PASSAGE OF A VACANCY ROUND THE SIX-MEMBERED RING: SOLUTION KEY

QUESTION

An E-centre consists of a substitutional donor and a vacancy on a nearest-neighbour site. In the diamond lattice the vacancy can move from one first-neighbour site of the donor to another by way of a second, a third and again a second neighbour. The path 1-2-3-2-1 and the donor form a six-membered ring.

(a) Show that the path has a mirror symmetry.
(b) Derive the passage rate k from one end of the path to the other.
(c) Prove that k governs the reorientation in time, and bound its error.
(d) Confirm k by counting trajectories.
(e) Find the limit k₂₁ ≫ k₂₃ and the activation energy.
(f) Evaluate k at 1300 K for a model of the arsenic E-centre in silicon.

PREMISES AND CONVENTIONS

1. The donor stays on its site, and the vacancy does not exchange with it during the motion considered. The ring is therefore open at the donor.
2. The path is isolated: the vacancy makes no jumps to sites outside it.
3. The jumps form a Markov process with constant rates. The symbol kᵢⱼ is the rate of the jump from a site of shell i to one given adjacent site of shell j on the path. It is not summed over equivalent targets.
4. The intermediate sites are weakly populated. With
   η = (k₁₂/k₂₁)[1 + k₂₃/(2k₃₂)],
this premise reads η ≪ 1. Part (c) shows that η bounds the total population of the intermediate sites.

The sites along the path are called A, B, C, B′, A′. Their occupation probabilities are a, b, c, b′, a′, with sum 1. The passage rate k is defined by the two-state law

   da/dt = −k(a − a′),  da′/dt = +k(a − a′).

Subtraction gives d(a − a′)/dt = −2k(a − a′). The difference between the two orientations thus decays at the rate 2k, while k counts passages in one direction.

SOLUTION (a): SYMMETRY OF THE PATH

Take a quarter of the cubic lattice parameter as the unit of length and put the donor at the origin. One ring has the sites

   donor (0, 0, 0)
   A  (1, 1, 1)
   B  (2, 2, 0)
   C  (3, 1, −1)
   B′ (2, 0, −2)
   A′ (1, −1, −1)

Successive sites differ by vectors of squared length 3, which is the squared bond length. The squared distances of A, B, C, B′, A′ from the donor are 3, 8, 11, 8, 3. These belong to the first, second and third neighbour shells of the diamond lattice, so the path is indeed 1-2-3-2-1.

The reflection (x, y, z) → (x, −z, −y) leaves the donor and C in place. It exchanges A with A′ and B with B′. It also maps the four bond directions at the donor, (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1), onto one another. It is therefore a symmetry of the lattice around a donor on its substitutional site. Hence the jump rates on the primed side equal those on the unprimed side, and C has the same rate k₃₂ towards B and towards B′.

SOLUTION (b): THE PASSAGE RATE

Gain minus loss at each site gives

   da/dt = −k₁₂a + k₂₁b
   db/dt = k₁₂a − (k₂₁ + k₂₃)b + k₃₂c
   dc/dt = k₂₃b + k₂₃b′ − 2k₃₂c
   db′/dt = k₁₂a′ − (k₂₁ + k₂₃)b′ + k₃₂c
   da′/dt = −k₁₂a′ + k₂₁b′

Set the time derivatives of b, c and b′ to zero for given a and a′. Part (c) justifies this step. The same net flux J then crosses each of the four links:

   J = k₁₂a − k₂₁b
   J = k₂₃b − k₃₂c
   J = k₃₂c − k₂₃b′
   J = k₂₁b′ − k₁₂a′

Divide the first and the fourth line by k₁₂. Multiply the second and the third by k₂₁/(k₁₂k₂₃). This gives

   J/k₁₂ = a − (k₂₁/k₁₂)b
   Jk₂₁/(k₁₂k₂₃) = (k₂₁/k₁₂)b − [k₂₁k₃₂/(k₁₂k₂₃)]c
   Jk₂₁/(k₁₂k₂₃) = [k₂₁k₃₂/(k₁₂k₂₃)]c − (k₂₁/k₁₂)b′
   J/k₁₂ = (k₂₁/k₁₂)b′ − a′

In the sum of the four lines b, c and b′ cancel:

   J[2/k₁₂ + 2k₂₁/(k₁₂k₂₃)] = a − a′.

The bracket equals 2(k₂₁ + k₂₃)/(k₁₂k₂₃). The flux out of A is J = k(a − a′), so

   k = k₁₂k₂₃/[2(k₂₁ + k₂₃)].   (RESULT)

The rate k₃₂ has dropped out. Written as

   1/k = 2/k₁₂ + 2k₂₁/(k₁₂k₂₃),

the result is a sum of four resistances in series, two for the links 1-2 and two for the links 2-3.

SOLUTION (c): PROOF OF THE TIME LAW AND ERROR BOUND

Step 1: a closed pair of equations. Let u = a − a′ and v = b − b′. Subtracting the primed from the unprimed equations removes c:

   du/dt = −k₁₂u + k₂₁v
   dv/dt = k₁₂u − (k₂₁ + k₂₃)v

No steady-state assumption has been made here. Abbreviate K = k₂₁ + k₂₃ and ε = k₁₂/K.

Step 2: the decay rates. Solutions proportional to e^(−λt) require

   (k₁₂ − λ)(K − λ) − k₁₂k₂₁ = 0.

Expansion, with k₁₂K − k₁₂k₂₁ = k₁₂k₂₃, gives

   f(λ) = λ² − (k₁₂ + K)λ + k₁₂k₂₃ = 0.

Now f(0) = k₁₂k₂₃ is positive, while f(k₁₂) and f(K) both equal −k₁₂k₂₁ and are negative. Since f is a parabola open upwards, it has two real positive roots, and both k₁₂ and K lie between them. Call the smaller root λ and the larger one μ. Then λ < k₁₂, λ < K and μ = k₁₂ + K − λ.

Step 3: the slow rate. The equation f(λ) = 0 can be written as

   λ = k₁₂k₂₃/(K + k₁₂ − λ).

The result of part (b) gives 2k = k₁₂k₂₃/K. Division yields

   2k/λ = 1 + (k₁₂ − λ)/K.

Because 0 < λ < k₁₂, it follows that

   1 < 2k/λ < 1 + ε.

The formula for k therefore exceeds the rate λ/2 of the slow mode by a relative amount smaller than ε. Also ε < k₁₂/k₂₁ < η, so premise 4 makes this error small.

Step 4: the weight of the slow mode. Let the vacancy start at A, so that u = 1 and v = 0 at t = 0. Then

   u = (1 − δ)e^(−λt) + δe^(−μt).

The initial slope du/dt = −k₁₂ fixes δ:

   (1 − δ)λ + δμ = k₁₂, hence δ = (k₁₂ − λ)/(μ − λ).

This is positive. To compare it with ε, insert μ − λ = K + k₁₂ − 2λ. The difference ε − δ has the sign of

   k₁₂(K + k₁₂ − 2λ) − K(k₁₂ − λ) = (k₁₂ − λ)² + λ(K − λ),

which is positive because λ < K. Hence 0 < δ < ε, and u lies below e^(−λt) by less than ε at all times.

Step 5: the population of the intermediate sites. Let s = a + a′ and w = b + b′. Adding the primed and unprimed equations gives

   ds/dt = −k₁₂s + k₂₁w
   dw/dt = k₁₂s − Kw + 2k₃₂c
   dc/dt = k₂₃w − 2k₃₂c

This is a chain of three states with rates k₁₂ and k₂₁ on its first link and k₂₃ and 2k₃₂ on its second. Its equilibrium probabilities πᵢ satisfy detailed balance on each link:

   π_w/π_s = k₁₂/k₂₁,  π_c/π_w = k₂₃/(2k₃₂).

Let pᵢ be the probability of state i of this chain, gᵢⱼ its jump rate from i to j, and hᵢ = pᵢ/πᵢ. Detailed balance, πᵢgᵢⱼ = πⱼgⱼᵢ, turns the rate equations into

   dhᵢ/dt = Σⱼ gᵢⱼ(hⱼ − hᵢ).

For the state with the largest h no term on the right is positive, so the maximum of h cannot grow. For a start at A the initial maximum is 1/π_s. Hence pᵢ ≤ πᵢ/π_s at all later times, which means

   w ≤ k₁₂/k₂₁,  c ≤ k₁₂k₂₃/(2k₂₁k₃₂).

The sum of the two bounds is η, so 1 − η ≤ s ≤ 1.

Step 6: the time law. From a = (s + u)/2 and a′ = (s − u)/2, together with steps 4 and 5,

   a = ½[1 + e^(−λt)],  a′ = ½[1 − e^(−λt)],

each with an absolute error of at most η. This is the solution of the two-state law with k = λ/2. Step 3 then permits the replacement of λ/2 by k₁₂k₂₃/[2(k₂₁ + k₂₃)], with a relative error below ε. This justifies the elimination of b, c and b′ in part (b).

SOLUTION (d): COUNTING TRAJECTORIES

Let q be the probability that a vacancy now at B reaches A′ before it reaches A. The chain is finite and connected, so one of the two ends is reached with probability 1.

From C the reflection of part (a) exchanges the two outcomes. Each therefore has probability ½.

From B the next jump leads to A with probability k₂₁/(k₂₁ + k₂₃), and the attempt has failed. It leads to C with probability k₂₃/(k₂₁ + k₂₃), and from there A′ is reached first with probability ½. Thus

   q = k₂₃/[2(k₂₁ + k₂₃)].

A vacancy at A departs to B at the rate k₁₂, and a fraction q of the departures ends at A′. The number of successful departures per unit time spent at A is

   k₁₂q = k₁₂k₂₃/[2(k₂₁ + k₂₃)] = k.

The factor ½ comes from the vacancies that reach the third-neighbour site and then return to the end from which they started. The rate k₃₂ sets how long the vacancy waits at C, but not the side to which it finally goes. For this reason it does not enter q.

SOLUTION (e): LIMIT AND ACTIVATION ENERGY

Division of numerator and denominator by k₂₁ gives

   k = [k₁₂k₂₃/(2k₂₁)]/(1 + k₂₃/k₂₁).

For k₂₁ ≫ k₂₃ this becomes

   k → ½(k₁₂/k₂₁)k₂₃.

The ratio k₁₂/k₂₁ is the equilibrium population of site B relative to site A. The passage rate is then this population, times the rate of the jump from second to third neighbour, times the probability ½ of going on to the far side.

To express the rates by energies, let the energy of the vacancy at a first-neighbour site be zero. Let E₂ and E₃ be its energies at the second- and third-neighbour sites, and U₁₂ and U₂₃ the saddle energies of the two kinds of link. Take one prefactor ν for all jumps, and let ν and the energies be independent of temperature. With β = 1/(k_BT),

   k₁₂ = ν e^(−βU₁₂)
   k₂₁ = ν e^(−β(U₁₂ − E₂))
   k₂₃ = ν e^(−β(U₂₃ − E₂))
   k₃₂ = ν e^(−β(U₂₃ − E₃))

In the ratio k₂₁/k₂₃ = e^(β(U₂₃ − U₁₂)) the energy E₂ cancels. Insertion into k = ½k₁₂/(1 + k₂₁/k₂₃) gives

   k = ν/[2(e^(βU₁₂) + e^(βU₂₃))].

The energies of the intermediate sites do not appear in k. They enter through the condition η ≪ 1.

The activation energy is Q = −d(ln k)/dβ. Differentiation gives

   Q = [U₁₂e^(βU₁₂) + U₂₃e^(βU₂₃)]/[e^(βU₁₂) + e^(βU₂₃)]
     = (k₂₃U₁₂ + k₂₁U₂₃)/(k₂₁ + k₂₃).

Q is a weighted mean of the two saddle energies. For k₂₁ ≫ k₂₃ the weight of U₂₃ tends to 1, and

   k → (ν/2)e^(−βU₂₃),  Q → U₂₃.

The passage is then limited by the barrier between second and third neighbours. The energy that counts is the top of this barrier measured from the first-neighbour site, U₂₃, and not the height U₂₃ − E₂ seen from the second-neighbour site.

SOLUTION (f): NUMERICAL ILLUSTRATION

The model of the arsenic E-centre in silicon uses these data:

   temperature, given: T = 1300 K
   prefactor, assumed: ν = 10¹³ s⁻¹
   second-neighbour energy, assumed: E₂ = 0.5 eV
   third-neighbour energy, assumed: E₃ = 0.9 eV
   saddle energy 1-2, assumed: U₁₂ = 1.0 eV
   saddle energy 2-3, assumed: U₂₃ = 1.4 eV

The results below are those of the model, since they rest on the assumed parameters.

The thermal energy is k_BT = 0.1120 eV. The four jump rates are

   k₁₂ = 1.33 × 10⁹ s⁻¹
   k₂₁ = 1.15 × 10¹¹ s⁻¹
   k₂₃ = 3.24 × 10⁹ s⁻¹
   k₃₂ = 1.15 × 10¹¹ s⁻¹

Check of premise 4: η = 0.0117. The intermediate sites together never hold more than this fraction of the probability when the vacancy starts at A.

Passage rate:

   k = k₁₂k₂₃/[2(k₂₁ + k₂₃)] = 1.82 × 10⁷ s⁻¹.

The difference between the two orientations decays with the time constant 1/(2k) = 27.5 ns. Of all departures from A, the fraction q = 0.0137 ends at A′.

Check against the full chain: diagonalisation of the five-site rate matrix gives λ/2 = 1.80 × 10⁷ s⁻¹ for the slow mode. The formula lies above this value by the relative amount 0.0109, within the bound ε = 0.0112 of part (c).

Limiting form: the ratio k₂₁/k₂₃ is 35.5, and

   ½(k₁₂/k₂₁)k₂₃ = 1.87 × 10⁷ s⁻¹.

This exceeds k by the relative amount k₂₃/k₂₁ = 0.0281. The activation energy at this temperature is Q = 1.389 eV, compared with the saddle energy U₂₃ = 1.4 eV. In this model the barrier between second and third neighbours limits the passage.

The plot below shows k against the saddle energy U₁₂ at T = 1300 K, with U₂₃ = 1.4 eV and the other parameters as listed above. For U₁₂ well below U₂₃ the rate follows the limiting form ½(k₁₂/k₂₁)k₂₃ and hardly depends on U₁₂, while for U₁₂ well above U₂₃ it falls along k₁₂/2. The two limiting lines cross where the saddle energies are equal, and there k is half their common value.

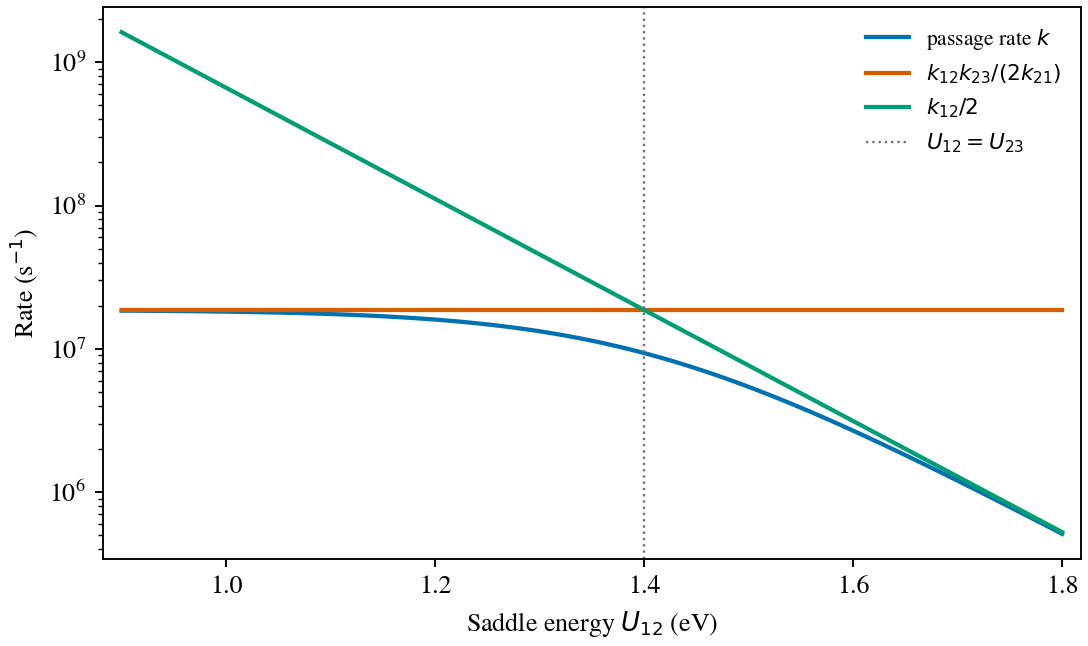

ANSWER

   k = k₁₂k₂₃/[2(k₂₁ + k₂₃)], and k = 1.82 × 10⁷ s⁻¹ for the model E-centre at 1300 K.